A proton sits in an octahedral site of a model fcc metal, with the metal atoms held still. To compute its energy levels, we enclose it in a cube of side $L$ with hard walls. The wavefunction must vanish at each wall, and squeezing it raises its energy. How large must the cube be to keep this error below 0.1 meV?

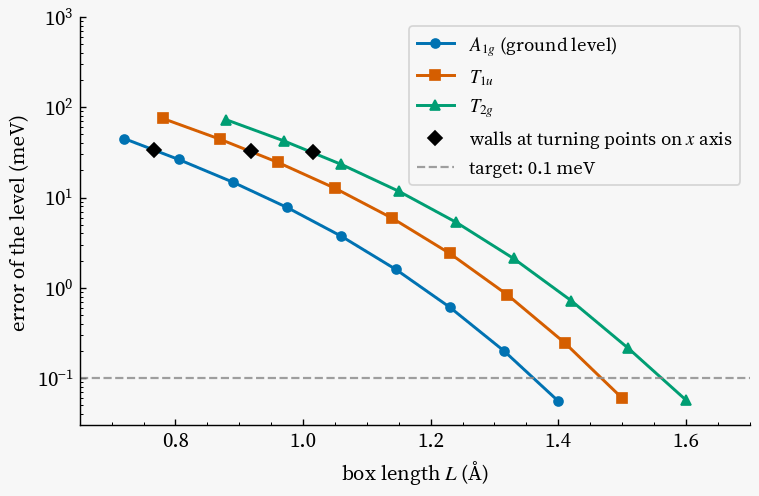

Start at the black diamonds, where the walls stand at the classical turning points along $x$: there the potential $V$ equals the level energy $E$. All three errors are still tens of meV, because a quantum state has a tail beyond that point.

Without walls, the tail would decay at the rate $\kappa=\sqrt{2m(V-E)}/\hbar$, where $m$ is the proton mass. The error follows the squared amplitude this unconfined tail would have at the wall, roughly $e^{-2\int\kappa\,dx}$. As the wall moves outward, $V$ climbs and $\kappa$ grows, so the curves steepen even on a logarithmic axis.

A higher level turns back farther out, which shifts its curve to the right. From diamond to dashed line, however, each curve needs nearly the same extra length, 0.55–0.6 Å, or about 0.3 Å per wall.

To get all three levels within target, take $L$ where the teal curve meets the dashed line, and round up. For the ground level alone, the blue crossing is enough.